Freezing-point depression of rinse between resist lines

A rinse that freezes from above sends a solid front toward the spaces between the resist lines. The front must bend to enter a space whose walls favour the liquid, and bending it requires a pressure difference that undercooling has to supply. The derivation joins three conditions: equal chemical potential of the two phases, force balance on the front, and the contact angle at the walls.

1. Premises and conventions

Two parallel, vertical, rigid resist walls bound a long space of width S. The coordinate x runs across the space from −S/2 to S/2, and z points upward. The tops of the lines lie at z = 0. All energies and forces are taken per unit length along the trench. The frozen rinse lies above the front and the liquid below it.

The rinse is a pure substance. At the reference pressure p₀ its solid and liquid coexist across a flat interface at temperature T_m. The latent heat of melting per unit mass is L > 0. The mass densities ρ_s of the solid and ρ_l of the liquid are constant, and both phases have the same specific heat capacity. The undercooling is T_m − T.

The stress in the solid is a hydrostatic pressure p_s; the liquid has pressure p_l. The solid–liquid interface has an energy per area γ_sl that is independent of orientation, strain and curvature, and its tension equals this energy. Gravity is left out of the model. The wall energies per area are γ_ws against the solid and γ_wl against the liquid.

The contact angle θ_s is measured through the frozen phase. Young's law for a smooth, uniform wall then reads

γ_wl − γ_ws = γ_sl cos θ_s.   (1)

A wall that has the lower energy against the liquid gives cos θ_s < 0, hence θ_s > π/2.

The liquid in the trench communicates with a port that supplies or takes up liquid at temperature T and pressure p₀. A rigid lid bounds the frozen layer, so the solid can carry a pressure different from p₀. Solid reaches the trench by advance of the front from above; no new crystal nucleates in the trench or in the port. Section 7 replaces the condition on the liquid pressure by one on the solid pressure.

2. Equilibrium of two phases at unequal pressures

Let g_s(T, p) and g_l(T, p) be the Gibbs energies per unit mass. For a pure substance these are the chemical potentials per unit mass. Molecules can pass between the phases, so equilibrium at the front requires

g_s(T, p_s) = g_l(T, p_l).   (2)

First compare the phases at the common pressure p₀. At fixed pressure, the temperature derivative of g is minus the specific entropy s. Therefore

d(g_l − g_s)/dT = −(s_l − s_s).

At T_m the entropy difference is L/T_m. Equal heat capacities make the difference independent of temperature. Since g_l − g_s vanishes at T_m, integration from T to T_m gives

g_l(T, p₀) − g_s(T, p₀) = L (T_m − T)/T_m.   (3)

Below T_m the right side is positive, so at equal pressures the solid has the lower chemical potential.

Next bring each phase to its own pressure. At fixed temperature, the pressure derivative of g is the specific volume 1/ρ. With constant densities,

g_s(T, p_s) = g_s(T, p₀) + (p_s − p₀)/ρ_s,
g_l(T, p_l) = g_l(T, p₀) + (p_l − p₀)/ρ_l.

Inserting these expressions in (2) and using (3) yields

L (T_m − T)/T_m = (p_s − p₀)/ρ_s − (p_l − p₀)/ρ_l.   (4)

The port sets p_l = p₀. The last term vanishes, and the pressure excess of a solid in equilibrium with the liquid is

P(T) ≡ p_s − p₀ = ρ_s L (T_m − T)/T_m.   (5)

The density of the solid appears because the solid is the phase whose pressure has changed.

3. Force balance on the front

Let the front have height z = h(x), and let ψ be its slope angle, with tan ψ = dh/dx. Consider the strip of front between x and x + dx. The liquid pushes it upward with force p_l dx, and the solid pushes it downward with force p_s dx. The tension at the right end contributes the upward component γ_sl sin ψ(x + dx), and the tension at the left end contributes −γ_sl sin ψ(x). The sum vanishes in equilibrium:

γ_sl d(sin ψ)/dx = p_s − p_l.   (6)

The right side is independent of x. Integration across the space gives

γ_sl [sin ψ(S/2) − sin ψ(−S/2)] = (p_s − p_l) S.   (7)

The contact angle fixes the two end values. At the right wall, the unit vector that follows the front away from the wall is (−cos ψ, −sin ψ). The unit vector that follows the wall on its solid side is (0, 1). The angle between them, taken through the solid, is θ_s. Their scalar product gives

sin ψ(S/2) = −cos θ_s.

Reflection symmetry gives sin ψ(−S/2) = +cos θ_s. Equation (7) becomes

p_s − p_l = −2 γ_sl cos θ_s / S.   (8)

The shape follows from (6) as well. With ψ = 0 at x = 0, sin ψ = x/r, where r = γ_sl/(p_s − p_l) for p_s > p_l. This is a circular arc whose centre lies on the solid side. For θ_s > π/2 the solid bulges into the liquid and has the higher pressure. The front has no curvature along the trench, so 1/r is its total curvature.

4. The freezing-point depression

Write ΔT = T_m − T for the undercooling at which a front inside the space is in equilibrium. Setting p_l = p₀ in (8) and equating the pressure excess to (5) gives

ρ_s L ΔT/T_m = −2 γ_sl cos θ_s / S,

and therefore

ΔT = −2 γ_sl T_m cos θ_s / (ρ_s L S).   (9)

The minus sign belongs to the convention for the angle. If the walls favour the liquid, cos θ_s is negative and ΔT is positive: the front enters below T_m. If θ_s = π/2, the front is flat and ΔT = 0. If the walls favour the solid, ΔT is negative and the equilibrium temperature lies above T_m. With the supplementary angle θ_l = π − θ_s, measured through the liquid, the same result is

ΔT = 2 γ_sl T_m cos θ_l / (ρ_s L S).

5. The direction of motion from an energy balance

The equilibrium condition does not yet state which way the front moves at other temperatures. The trench exchanges liquid with the port at fixed temperature and chemical potential, and its total volume is fixed. Its equilibrium is therefore a minimum of the grand potential Ω.

A homogeneous phase contributes minus its pressure times its volume to Ω. At the chemical potential set by the port, the liquid has pressure p₀ and the solid has pressure p₀ + P(T), by (5). Replacing a unit volume of liquid by solid thus changes the bulk part of Ω by −P(T).

Let a front of fixed shape advance downward by a distance dy. The cross-sectional area S dy turns from liquid to solid, and a wall length dy on each side exchanges liquid for solid. The area of the front stays the same. Hence

dΩ/dy = −P(T) S + 2(γ_ws − γ_wl).   (10)

Young's law (1) turns the second term into −2γ_sl cos θ_s. The derivative vanishes when P(T) = −2γ_sl cos θ_s/S, which reproduces (9) without using the force balance. With (5) and (9), equation (10) can be written

dΩ/dy = (ρ_s L S/T_m) [ΔT − (T_m − T)].   (11)

If the undercooling is smaller than ΔT, advance raises Ω and a front inside the trench recedes. If it is larger, advance lowers Ω and the solid penetrates.

6. Why the front waits at the mouth

Take π/2 < θ_s < π and sharp right-angled edges at the tops of the lines. At T_m the overlying rinse can freeze down to the mouth with a flat front. On further cooling, the front hangs from the two edges as a circular arc. Let β be its downward tilt at each edge, with 0 < β < π/2. The arc has radius S/(2 sin β), length

ℓ = S β/sin β,

and encloses below z = 0 the area

A = S² (β − sin β cos β)/(4 sin² β).

Relative to the flat front, the grand potential is

Ω(β) − Ω(0) = γ_sl (ℓ − S) − P(T) A.   (12)

Differentiation gives

dℓ/dβ = S (sin β − β cos β)/sin² β,
dA/dβ = S² (sin β − β cos β)/(2 sin³ β).

The two derivatives obey dℓ/dβ = (2 sin β/S) dA/dβ. It follows that

dΩ/dβ = [γ_sl − P(T) S/(2 sin β)] dℓ/dβ.   (13)

The factor dℓ/dβ is positive, because sin β − β cos β vanishes at β = 0 and has the positive derivative β sin β. For P(T) S < 2γ_sl, Ω falls with β until

sin β = P(T) S/(2 γ_sl)   (14)

and rises afterwards. The hanging arc is therefore a minimum with respect to its tilt.

The contact lines must also stay at the edges. Let one line slide a distance dy down its wall. The wall energy changes by (γ_ws − γ_wl) dy = −γ_sl cos θ_s dy. The displacement of the end point changes the front energy by −γ_sl sin β dy. The bulk and interface changes from adjusting the arc's interior cancel to first order, since the arc satisfies (6). The sum is

dΩ = −γ_sl (cos θ_s + sin β) dy.   (15)

Sliding down costs energy as long as sin β < −cos θ_s. Retreat across a line top would replace a solid–wall contact by a liquid–wall contact and a new solid–liquid interface. Its cost per area is γ_wl − γ_ws + γ_sl = γ_sl(1 + cos θ_s), which is positive. The lines are thus held at the edges.

The hold ends when sin β reaches −cos θ_s. Inserting this value in (14) gives P(T) = −2γ_sl cos θ_s/S, which is the condition for (9). Entry at the mouth and equilibrium inside the trench have the same threshold. In the interval

T_m − ΔT < T < T_m   (16)

the overlying rinse is frozen while the front stays at the mouth and the trench below it remains liquid.

At a fixed temperature T < T_m, the same threshold defines a critical width

S_c = −2 γ_sl T_m cos θ_s / [ρ_s L (T_m − T)].   (17)

A front enters spaces wider than S_c and waits above narrower ones. If a line separates a wider space containing solid from a narrower space containing liquid, the pressures on its two faces differ. Where solid touches one face and liquid the other, the net pressure toward the liquid-filled space is P(T) from (5). Freezing at different temperatures thus creates a lateral load on the line.

7. A frozen layer held at the reference pressure

Suppose now that the solid near the front has pressure p₀ and the liquid takes the pressure demanded by the front. Equation (8) gives p_l − p₀ = 2γ_sl cos θ_s/S, a negative value for θ_s > π/2. The solid term in (4) vanishes, and the result is

ΔT′ = −2 γ_sl T_m cos θ_s / (ρ_l L S).   (18)

The two results are related by ΔT′/ΔT = ρ_s/ρ_l. They coincide for equal densities. The density in the denominator belongs to the phase that departs from p₀.

8. Illustration: a tert-butanol-type rinse in metal-oxide resist trenches

The model rinse stands for tert-butanol, and its material parameters are assumed: T_m = 300 K, L = 90000 J/kg, ρ_s = 800 kg/m³, ρ_l = 780 kg/m³ and γ_sl = 0.01 J/m². The contact angle on the model metal-oxide resist is assumed to be θ_s = 150°. A pattern contains spaces of 16 nm and 32 nm, and the rinse is held at 297 K. The liquid pressure is p₀, as in Sections 1 to 6.

Equation (9) gives for the narrow space

ΔT = −2 × (0.01 J/m²) × (300 K) × cos(150°) / [(800 kg/m³) × (90000 J/kg) × (1.60 × 10⁻⁸ m)]
   = 4.51 K.

For the wide space it gives 2.26 K. The entry temperatures are therefore 295.5 K for the narrow space and 297.7 K for the wide one. The holding temperature lies between them. The front enters the wide space and waits at the mouth of the narrow one, where the rinse remains liquid. The critical width from (17), 24.1 nm, lies between the two widths and confirms this outcome.

The space width S is the horizontal coordinate in the plot of the entry temperature T_m − ΔT from (9), with θ_s = 150°, the material parameters of the model rinse and the liquid pressure p₀ held fixed. The curve rises with S and crosses the holding temperature of 297 K at S_c = 24.1 nm. At the narrow space it lies below the holding temperature, so the front waits; at the wide space it lies above, so the front enters.

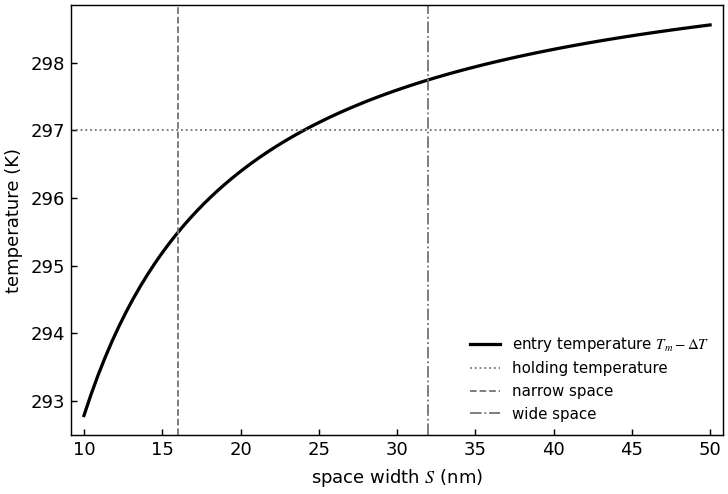

At the mouth of the narrow space, (14) gives a tilt of 35.2°. This is below the release tilt θ_s − π/2, which equals 60°. Across a line with solid in the wide space and liquid in the narrow one, (5) gives a pressure difference of 7.20 × 10⁵ Pa, directed toward the narrow space.

With the solid instead held at p₀, (18) gives a depression of 4.63 K for the narrow space. These temperatures and pressures are results for the model rinse and the model resist.